\section{Flavour number from skeleton self-energies}

A model multivalley semiconductor has $N$ fermion flavours, two spins per valley, and a flavour-independent interaction. The model is zero-dimensional: the dressed propagator $G$, bare interaction $v$ and screened interaction $W$ are numbers. A calculation yields the skeleton contributions $\Sigma_n$ of order $W^n$ to the self-energy without Hartree term, $\Sigma_{xc}$, in meV:
\begin{equation}
\Sigma_1=-24.3,\quad \Sigma_2=0.710,\quad \Sigma_3=0.256,\quad \Sigma_4=-0.096.
\end{equation}
These data, made for the exercise, have independent relative standard errors $\epsilon=2\,\%$. We seek $N$, $G$ and the coupling $y=G^2W$.

\subsection*{Counting skeletons}

Give each closed loop the weight $\ell$ and absorb the remaining phase per order into $v$. The model has $\ell=-N$, while $\ell=1$ counts diagrams. With bare propagator $1/a$, average over $\phi$ with the normalized weight proportional to $e^{-\phi^2/2v}(a-\phi)^{-\ell}$, read as a formal series in $v$. Expanding $-\ell\ln(1-\phi/a)$ generates the loops and Wick's theorem joins them, so
\begin{equation}
G=\langle(a-\phi)^{-1}\rangle,\qquad W=\langle\phi^2\rangle-\langle\phi\rangle^2,\qquad \Sigma=a-1/G.
\end{equation}
Integration by parts gives $\langle\phi f\rangle=v\langle f'+\ell f/(a-\phi)\rangle$. For $f=(a-\phi)^{-1}$ this reads $aG-1=v(\ell G^2-\partial_aG)$. Put $x=vG^2$ and $s(x)=G\Sigma$. At fixed $v$, $da/dG=-(1+s-2xs')/G^2$, hence
\begin{equation}\label{eq:skel-s}
s=x\left[\ell+\frac{1}{1+s-2xs'}\right].
\end{equation}
Every self-energy diagram arises uniquely by dressing the lines of a skeleton, a diagram without self-energy insertions. Iteration therefore enumerates the $(G,v)$ skeletons:
\begin{equation}
s=(\ell+1)\left[x+x^2+(\ell+4)x^3+(\ell^2+13\ell+27)x^4+\dots\right].
\end{equation}
At $\ell=1$ they number $2$, $2$, $10$, $82$.

Remove the Hartree term through $\sigma=s-\ell x=G\Sigma_{xc}$. The choices $f=1$ and $f=\phi$ give $W=v(1+\ell\sigma)$, and Eq.~\eqref{eq:skel-s} becomes $\sigma(1+\sigma-2x\,d\sigma/dx)=y$. With the vertex $\Gamma=\sigma/y$ these are Hedin's equations,
\begin{equation}
\Sigma_{xc}=GW\Gamma,\qquad W=v+v\ell G^2\Gamma W,\qquad
\Gamma=1+G^2\Gamma\left.\frac{d\Sigma_{xc}}{dG}\right|_v .
\end{equation}
Regard $\Gamma$ as a function of $y$. Since $x=y/(1+\ell y\Gamma)$,
\begin{equation}
x\frac{d\sigma}{dx}=\frac{y(\Gamma+y\Gamma')(1+\ell y\Gamma)}{1-\ell y^2\Gamma'},
\end{equation}
and the system reduces to one differential equation:
\begin{equation}
\Gamma=1+y\Gamma^2+2\ell y^2\Gamma^3+y^2\Gamma'\left[2\Gamma+\ell(\Gamma-1+3y\Gamma^2)\right].
\end{equation}
Its series enumerates the $(G,W)$ skeletons, which also lack polarization insertions:
\begin{equation}\label{eq:skel-w}
\begin{split}
G\Sigma_{xc}={}&y+y^2+(4+2\ell)y^3+(27+22\ell)y^4\\
&+(248+264\,\ell+30\ell^2)y^5+\dots
\end{split}
\end{equation}
At $\ell=1$ they number $1$, $1$, $6$, $49$, $542$.

\subsection*{Inversion and errors}

The ratio $\rho=\Sigma_1\Sigma_3/\Sigma_2^2=4+2\ell$ is independent of $G$ and $y$. Thus Eq.~\eqref{eq:skel-w} gives
\begin{equation}
N=2-\rho/2,\qquad y=\Sigma_2/\Sigma_1,\qquad G^{-1}=\Sigma_1^2/\Sigma_2 .
\end{equation}
To first order in the relative data errors $e_n$, $dN=(N-2)(e_1-2e_2+e_3)$, $dy/y=e_2-e_1$ and $dG/G=e_2-2e_1$. Adding in quadrature,
\begin{equation}
\delta N=\sqrt6\,|N-2|\,\epsilon,\qquad
\frac{\delta y}{|y|}=\sqrt2\,\epsilon,\qquad
\frac{\delta G}{|G|}=\sqrt5\,\epsilon .
\end{equation}
At large $N$, a fixed resolution $\delta N$ therefore requires $\epsilon\propto1/N$. The data give $N=8.17\pm0.30$, $y=-0.0292\pm0.0008$ and $G^{-1}=(832\pm37)$ meV. The single even integer within two standard errors is $N=8$, so the model has $4$ valleys.

The unused fourth datum tests the inference. Equation~\eqref{eq:skel-w} predicts $\Sigma_4^{\rm p}=(11\rho-17)\Sigma_2^3/\Sigma_1^2$. Differentiating with respect to the independent data, with $q=11\rho/(11\rho-17)$, gives
\begin{equation}
\frac{\delta\Sigma_4^{\rm p}}{|\Sigma_4^{\rm p}|}=\epsilon\sqrt{(q-2)^2+(3-2q)^2+q^2}.
\end{equation}
The prediction $(-0.0926\pm0.0035)$ meV differs from $\Sigma_4$ by $0.86$ times the combined error $[(\delta\Sigma_4^{\rm p})^2+\epsilon^2\Sigma_4^2]^{1/2}$, so the four data are consistent with one set of parameters.

The third and fourth orders meet their data at nearly the same flavour number, $N=8.17$ and $8.43$, and the marked interval of $\pm2\,\delta N$ about the fit contains both crossings and the even integer $8$. The lines are $\Sigma_3$ and $\Sigma_4$ from Eq.~\eqref{eq:skel-w}, each divided by its given value, with $N$ treated as continuous and with $y=-0.0292$ and $G^{-1}=832$ meV fixed by $\Sigma_1$ and $\Sigma_2$.

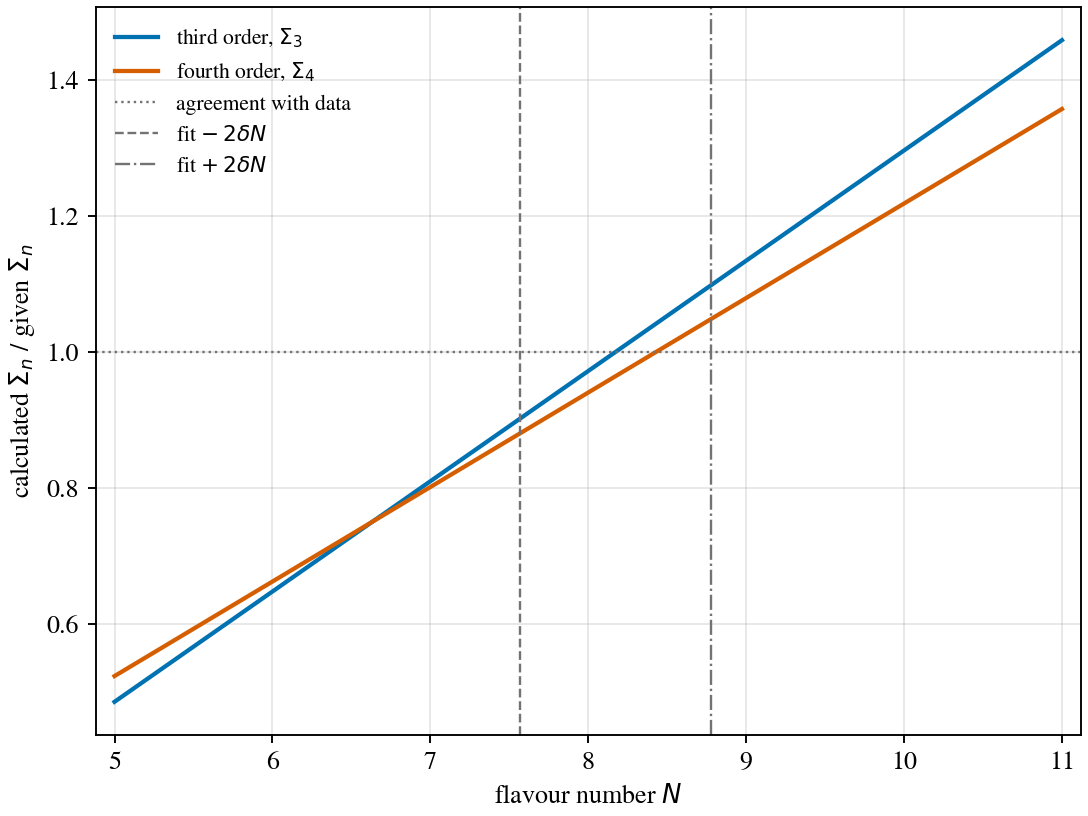

